GAUSSIAN LOSS OF BRAGG INTENSITY IN INERTIAL NON-THERMAL MELTING

Result

If an excitation removes all forces between the atoms of a crystal at t = 0, each atom keeps the velocity it had at that moment. A Bragg peak at scattering vector Q then decays as

  I(t)/I(0) = exp(−Q² k T t² / M),

and it reaches 1/e of its initial height at

  τ = √(M/(kT)) / Q.

Here k is Boltzmann's constant, M the atomic mass and T the temperature of the lattice before the excitation. The electron temperature does not enter, because without forces the excited electrons cannot change the atomic velocities.

This page derives the law for one atomic mass, compares it with a lattice that is merely softened, extends it to two masses and to zero-point motion, and then puts in numbers for a GaAs-like crystal.

1. Premises and conventions

(a) Before t = 0 the atoms are in classical thermal equilibrium at temperature T. Section 7 replaces this premise by a quantum one.

(b) At t = 0 the potential energy becomes independent of the atomic positions, everywhere in the probed volume at once. The switch is sudden: positions and velocities are the same just before and just after it.

(c) The probe pulse is short compared with τ and scatters once (kinematic scattering). The scattering amplitude f_j of atom j does not change with time.

(d) The scattering vector has magnitude Q = 4π sin θ / λ, where 2θ is the scattering angle and λ the probe wavelength. At a Bragg peak Q = 2π/d, with d the spacing of the reflecting planes. The factor 2π is thus part of Q.

Angle brackets ⟨…⟩ denote the average over the initial thermal ensemble. The intensity, up to a constant prefactor, is

  I(Q,t) = ⟨ |Σ_j f_j exp(iQ·r_j(t))|² ⟩.

2. The initial velocities

The classical equilibrium distribution is proportional to exp(−(K + V)/kT), where the kinetic energy K depends on the velocities alone and the potential energy V on the positions alone. The exponential is therefore a product of a velocity factor and a position factor. Two things follow.

First, the velocities are statistically independent of the positions, however strongly the atoms interact before the excitation.

Second, K is a sum of terms M v²/2, one for each atom and each Cartesian direction. The velocity factor is then itself a product, so different atoms have independent velocities.

Let v be the component of one atom's velocity along Q. Its distribution is

  p(v) = √(M/(2πkT)) exp(−M v²/(2kT)),

with mean zero and variance

  ⟨v²⟩ = kT/M.

This is the variance of one component. The full squared speed has the mean 3kT/M, but motion perpendicular to Q leaves the phase Q·r unchanged and drops out.

3. The phase average for one atom

With no force after t = 0, Newton's equation gives

  r_j(t) = r_j(0) + v_j t.

The phase of atom j therefore changes by Q v t, where v is its velocity component along Q. We need the average of the corresponding phase factor,

  g(t) = ⟨exp(iQvt)⟩ = ∫ p(v) exp(iQvt) dv.

Write s² = kT/M and complete the square in the exponent:

  −v²/(2s²) + iQtv = −(v − iQts²)²/(2s²) − Q²s²t²/2.

The last term does not depend on v and comes out of the integral. What remains is a normalised Gaussian with its centre displaced along the imaginary axis. Its integral is 1, because the integrand is analytic and vanishes at both ends of the strip between the two integration lines, so the line may be shifted. Hence

  g(t) = exp(−Q² k T t² / (2M)).

This factor belongs to an amplitude. The intensity contains it twice, which removes the 2 in the denominator, as the next section shows.

4. The intensity of N atoms

Expand the squared sum into pairs and use the independence of positions and velocities:

  I(Q,t) = Σ_j Σ_k f_j f_k* ⟨exp(iQ·[r_j(0) − r_k(0)])⟩ ⟨exp(iQ·[v_j − v_k]t)⟩.

The velocity average takes two values.

• For j = k the velocity difference is zero and the average is 1.
• For j ≠ k the velocities are independent. The average is the product of ⟨exp(iQ·v_j t)⟩ and ⟨exp(−iQ·v_k t)⟩. Both equal g(t), since p(v) is even, so the product is g².

Define S = Σ_j |f_j|², the sum of the terms with j = k. The terms with j ≠ k add up to I(Q,0) − S at t = 0, and each of them is multiplied by g² later. Therefore

  I(Q,t) = S + g(t)² [I(Q,0) − S].

This holds for every Q and every number of atoms N, with any correlations among the initial positions. At long times the intensity tends to S, the value for atoms that scatter independently of each other.

Now let Q be a reciprocal lattice vector of a crystal with long-range order and a non-zero structure factor. All unit cells scatter in phase, so I(Q,0) grows as N², while S grows as N. Dividing by I(Q,0) gives

  I(Q,t)/I(Q,0) = g² + (1 − g²) S/I(Q,0).

The second term falls as 1/N. For a large crystal at fixed t we obtain

  I(t)/I(0) = g(t)² = exp(−Q² k T t² / M).

The initial Debye–Waller factor, which describes the thermal spread of the positions before the excitation, is contained in I(0) and cancels from the ratio.

5. Reading the result

Setting the exponent to −1 gives Q² k T τ²/M = 1, hence

  τ = √(M/(kT)) / Q = 1/(Q v_th), with v_th = √(kT/M).

During the time τ the root-mean-square distance flown along Q is

  v_th τ = 1/Q = d/(2π).

The peak has thus dropped to 1/e when the added displacement along Q is the plane spacing divided by 2π.

Three scalings follow.

• τ is inversely proportional to Q. Curves for different reflections of the same crystal coincide when plotted against Qt.
• τ is inversely proportional to √T. A crystal that starts at four times the temperature loses its peak in half the time.
• −ln[I(t)/I(0)] plotted against Q²t² is a straight line through the origin with slope kT/M.

The decay starts with zero slope in t, since the exponent is quadratic. A constant decay rate would give an exponent linear in t instead. The square comes from free flight, in which the distance grows in proportion to time.

6. Why the forces must vanish

The atoms have the same thermal velocities before the excitation, yet the Bragg peak is then constant. A simple model shows what the forces do.

Let each atom sit in its own isotropic harmonic well, centred on its lattice site, with angular frequency ω₀ before t = 0 and ω₁ afterwards. Let u be the displacement along Q. After the switch

  u(t) = u(0) cos ω₁t + (v(0)/ω₁) sin ω₁t.

Classical equilibrium in the initial well gives ⟨u(0)²⟩ = kT/(Mω₀²), ⟨v(0)²⟩ = kT/M and ⟨u(0)v(0)⟩ = 0. The variance of u at time t is then

  σ²(t) = (kT/M) [cos²(ω₁t)/ω₀² + sin²(ω₁t)/ω₁²].

Subtract the initial value σ²(0) = kT/(Mω₀²) and use cos² − 1 = −sin²:

  σ²(t) − σ²(0) = (kT/M) (1/ω₁² − 1/ω₀²) sin²(ω₁t).

Since u(t) is a sum of two independent Gaussian variables, it is Gaussian, and the average phase factor of each atom is exp(−Q²σ²(t)/2). The Bragg intensity contains its square, so

  I(t)/I(0) = exp(−Q² [σ²(t) − σ²(0)]).

Three cases can be read off.

• Unchanged well, ω₁ = ω₀: the bracket is zero and the peak stays constant. The restoring force compensates the spreading due to the velocities.
• Softened well, 0 < ω₁ < ω₀: the intensity falls at first, but the exponent is bounded and oscillates as sin²(ω₁t). At early times it is −(1 − ω₁²/ω₀²) Q² k T t²/M, which is smaller in magnitude than for free flight.
• Flat potential, ω₁ → 0: sin²(ω₁t)/ω₁² tends to t², while sin²(ω₁t)/ω₀² tends to zero. The Gaussian law of section 4 is recovered.

Within this model, a temperature obtained by fitting the free-flight law to the early decay of a softened lattice is too low by the factor 1 − ω₁²/ω₀².

The peak dies away for good only in the flat potential, while in the two softened wells it dips and returns to its full height, with the deeper dip in the softer well. The curves show I(t)/I(0) against t/τ, where τ is the 1/e time of free flight, with the initial frequency held at ω₀τ = 4.

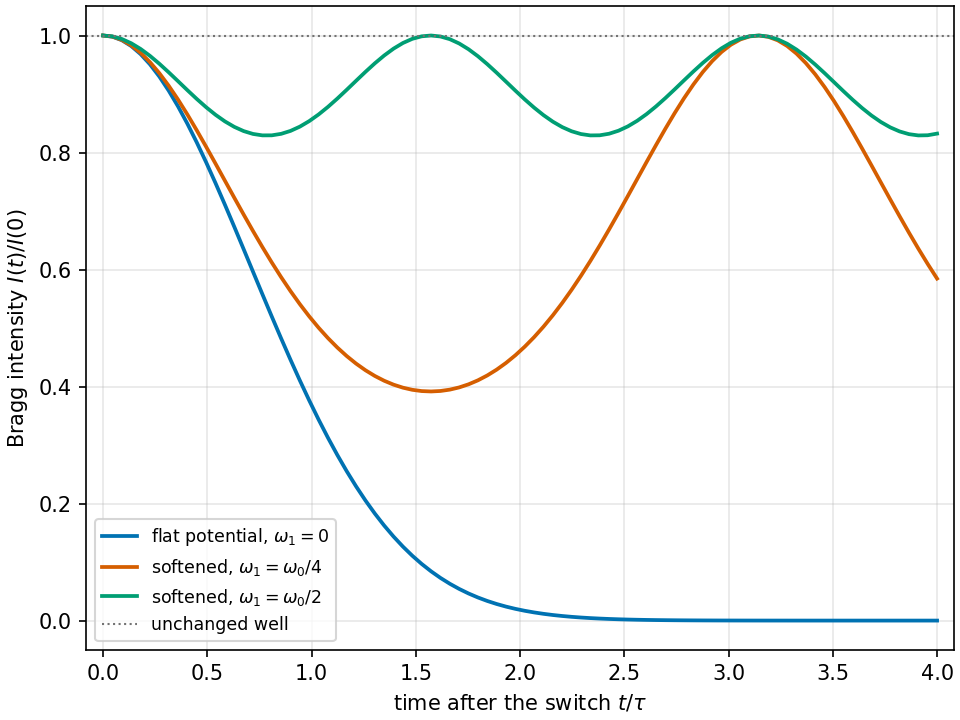

7. Zero-point motion

Now drop the classical premise for the initial state. Keep the separate wells of section 6 with frequency ω₀ = ω, treat them quantum mechanically, and set the force to zero at t = 0.

For free motion the position operator along Q is u(t) = u + pt/M, where u and p are the initial displacement and momentum operators. Its mean square is

  ⟨u(t)²⟩ = ⟨u²⟩ + (t/M) ⟨up + pu⟩ + (t²/M²) ⟨p²⟩.

In the initial well (up + pu)/M is the time derivative of u². The thermal state is stationary, so the average of this derivative is zero and the middle term vanishes.

For a thermal harmonic oscillator, Bloch's theorem states that ⟨exp(iX)⟩ = exp(−⟨X²⟩/2) for any Hermitian linear combination X of u and p. Taking X = Q u(t) and squaring the result for the intensity gives

  I(t)/I(0) = exp(−Q² ⟨p²⟩ t²/M²).

The virial theorem assigns half of the oscillator's mean energy to the kinetic term p²/(2M). The mean energy, summed over the levels ħω(n + 1/2) with Boltzmann weights, is (ħω/2) coth(ħω/(2kT)). Therefore ⟨p²⟩/M is equal to this mean energy, and the Gaussian law keeps its form with T replaced by

  T* = (ħω/(2k)) coth(ħω/(2kT)).

With y = ħω/(2kT) this reads T*/T = y coth y. Since tanh y < y for y > 0, T* is larger than T, and zero-point motion shortens the decay time by the factor √(T/T*). For kT much larger than ħω, y tends to zero, T* tends to T, and the classical law returns.

8. Two masses and the (220) reflection

GaAs has the zinc blende structure, with two species A and B on two face-centred cubic lattices. Take A at the origin and B at (a/4)(1,1,1), where a is the cubic lattice parameter.

For the (220) reflection Q = (2π/a)(2,2,0), so

  |Q| = 2π√8/a and d = a/√8.

The phase between the species is Q·(a/4)(1,1,1) = 2π. Both sublattices scatter in phase and their amplitudes add.

We return to the classical premise. Each species now has its own phase factor,

  g_A = exp(−Q² k T t²/(2M_A)), g_B = exp(−Q² k T t²/(2M_B)).

Assume that the correlation between the initial displacements of two atoms dies out with their distance. The part of the intensity that grows as N² is then the square of the average amplitude, and

  I(t)/I(0) = (w_A g_A + w_B g_B)², with w_A + w_B = 1.

The weights w are the shares of the two species in the initial amplitude, including their Debye–Waller factors. We take them as real and positive.

Bounds for any weights. Let A be the lighter species. Then g_A < g_B for t > 0, and a weighted mean lies between its two members. The 1/e time therefore lies between the values of τ calculated with M_A and with M_B.

Equal weights. Let M̄ = (M_A + M_B)/2 be the mean mass and write M_A = M̄(1 − δ), M_B = M̄(1 + δ). With z = Q² k T t²/M̄ the intensity ratio is

  J(z) = ¼ [exp(−z/(2(1 − δ))) + exp(−z/(2(1 + δ)))]².

Insert 1/(1 + δ) = 1 − δ + δ² − … and expand the second exponential to order δ²:

  exp(−z/(2(1 + δ))) = exp(−z/2) [1 + zδ/2 + (z²/8 − z/2)δ² + …].

The first exponential follows by changing the sign of δ. In the mean of the two, the odd powers cancel. Squaring the mean gives

  J(z) = exp(−z) [1 + (z²/4 − z)δ² + …],

where the next term is of order δ⁴. The mean mass is thus correct to first order in the mass difference.

For the 1/e time, set ln J = −1. To order δ² this is −z + (z²/4 − z)δ² = −1. Putting z = 1 in the small term gives z = 1 − 3δ²/4. Since t is proportional to √z,

  t(1/e) = τ(M̄) (1 − 3δ²/8).

The mean mass slightly overestimates the decay time when both species scatter equally.

9. Numerical illustration: (220) peak of a GaAs-like crystal

The model is a zinc blende crystal with the atomic masses of Ga, 69.723 amu, and As, 74.922 amu. The initial temperature is 300 K. The lattice parameter is an assumed round value, a = 5.65 Å. The times below are therefore results of the model.

Step 1, scattering vector. |Q| = 2π√8/a = 3.15 Å⁻¹, and the plane spacing is d = 2.00 Å.

Step 2, thermal velocity. The mean mass is M̄ = 72.32 amu, which gives v_th = √(kT/M̄) = 186 m/s along Q.

Step 3, decay time.

  τ = 1/(Q v_th) = 171 fs.

In this time the atoms fly a root-mean-square distance of 1/Q = 0.318 Å along Q.

Step 4, effect of the two masses. Using the Ga mass alone gives 168.1 fs, and the As mass alone 174.2 fs. These are the bounds for any positive weights. For equal weights the 1/e time is shorter than the mean-mass value by 0.048 percent.

Step 5, effect of zero-point motion. Let all atoms of the mean-mass model vibrate initially at one frequency, set equal to the compiled LO frequency of GaAs, 293 cm⁻¹ (Peng Han 2011, temperature not stated). This wavenumber ν̃ corresponds to ħω = hcν̃ = 36.3 meV. The formula of section 7 gives T* = 348 K, and the decay time becomes

  τ* = τ √(T/T*) = 159 fs.

For this model crystal the (220) intensity thus falls to 1/e after 171 fs with classical initial velocities, and after 159 fs when the zero-point motion of the one-frequency model is included.